\section*{Number of electrons in a threshold window}

I want the number $N$ of electrons that separates two adjacent threshold levels of a floating-gate cell. I take $q>0$ as the elementary charge and $n$ as the number of excess electrons on the floating gate, so its charge is $-qn$. The threshold $V_T$ is the control-gate voltage at which the floating gate reaches a fixed potential $V_*$.

\subsection*{One floating node, two capacitors}

The smallest model has one unknown potential, $V_{FG}$. A capacitance $C_{PP}$ (interpoly) joins the node to the control gate at $V_{CG}$, and $C_{ch}$ joins it to the channel surface, held at zero potential. I set contact-potential differences to zero. Charge balance on the node reads
\begin{equation}
C_{PP}(V_{FG}-V_{CG})+C_{ch}V_{FG}=-qn ,
\end{equation}
so that
\begin{equation}
V_{FG}=\frac{C_{PP}V_{CG}-qn}{C_{PP}+C_{ch}} .
\end{equation}
Setting $V_{FG}=V_*$ and solving for $V_{CG}$ gives
\begin{equation}
V_T(n)=\left(1+\frac{C_{ch}}{C_{PP}}\right)V_*+\frac{qn}{C_{PP}} .
\end{equation}
The channel capacitance sets the offset but drops out of the shift. Adding $N$ electrons raises the threshold by $\Delta V_T=qN/C_{PP}$, hence
\begin{equation}
N=\frac{C_{PP}\,\Delta V_T}{q} .
\end{equation}

\subsection*{Numbers for a 20 nm NAND cell}

I model the floating gate as a square plate of side $F=$ 20 nm, with a uniform field confined between facing plates on each side. Then
\begin{equation}
C_{PP}=\frac{\varepsilon_0\varepsilon_r F^2}{t},\qquad
C_{ch}=\frac{\varepsilon_0\varepsilon_r F^2}{t_{ch}} .
\end{equation}
My assumed parameters are $\varepsilon_r=$ 3.9 for both dielectrics, $t=$ 10 nm, $t_{ch}=$ 7 nm and $V_*=$ 1 V.

The interpoly capacitor stores $C_{PP}/q=$ 8.62 electrons per volt. For the given spacing of 0.5 V between adjacent levels I get
\begin{equation}
N=\frac{\varepsilon_0\varepsilon_r F^2\,\Delta V_T}{q\,t},
\end{equation}
which is 4.31 electrons. The threshold moves from 2.43 V at $n=0$ to 2.93 V at $n=N$.

This $N$ is a charge divided by $q$, whereas electrons arrive whole, each shifting the threshold by 0.116 V. Thus 4 electrons give 0.464 V, short of the spacing, and 5 give 0.580 V, beyond it.

\subsection*{Comparison with the general statement}

Now I add any number of further electrodes, with capacitances $C_i$ to the floating gate and potentials $V_i$:
\begin{equation}
C_{PP}(V_*-V_T)+\sum_i C_i(V_*-V_i)=-qn .
\end{equation}
If the capacitances, $V_*$ and every $V_i$ are the same in both charge states, subtracting the two balances removes the whole sum and leaves $C_{PP}\Delta V_T=qN$. The two-capacitor model therefore has the same shift as the many-electrode cell with equal $C_{PP}$.

For the scaling, geometrically similar electrodes have a facing area $A=gF^2$ with constant $g$; my square plate has $g=1$. With the uniform-field capacitance, fixed $t$, $\varepsilon_r$ and $\Delta V_T$,
\begin{equation}
N=\frac{\varepsilon_0\varepsilon_r\,g\,\Delta V_T}{q\,t}\,F^2\propto F^2 .
\end{equation}
Halving the side of my model plate to 10 nm leaves 1.08 electrons for the same window, one quarter of the earlier number.

The side $F$ of the square plate is varied in the plot of $N$, with $\varepsilon_r=$ 3.9, $t=$ 10 nm and $\Delta V_T=$ 0.5 V held fixed. The curve rises as a parabola, and at half the side of my model plate it lies only just above one electron. For still smaller plates it soon falls below that line, so that a single electron shifts the threshold by more than the whole window.

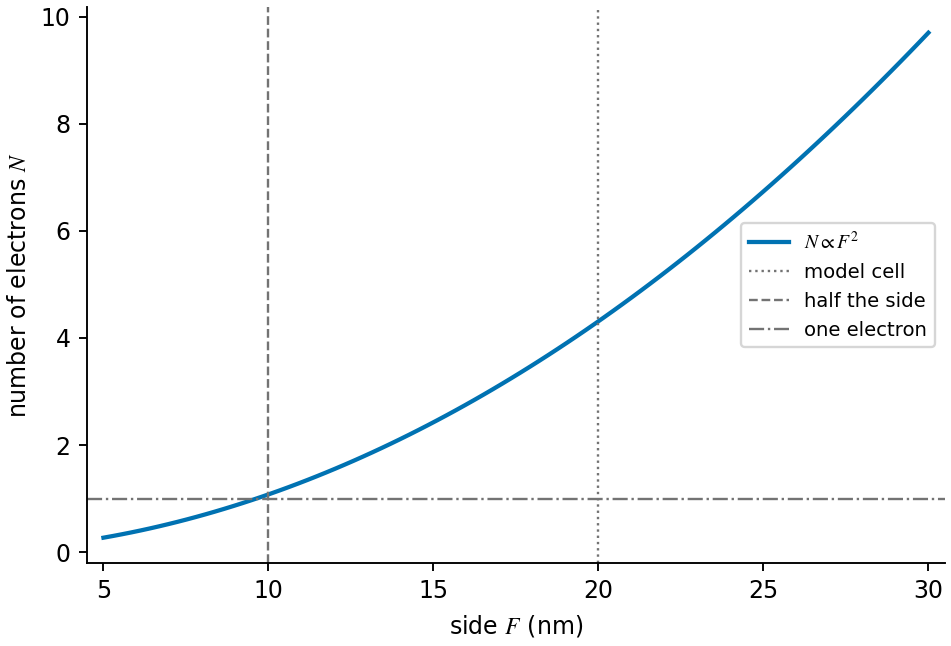

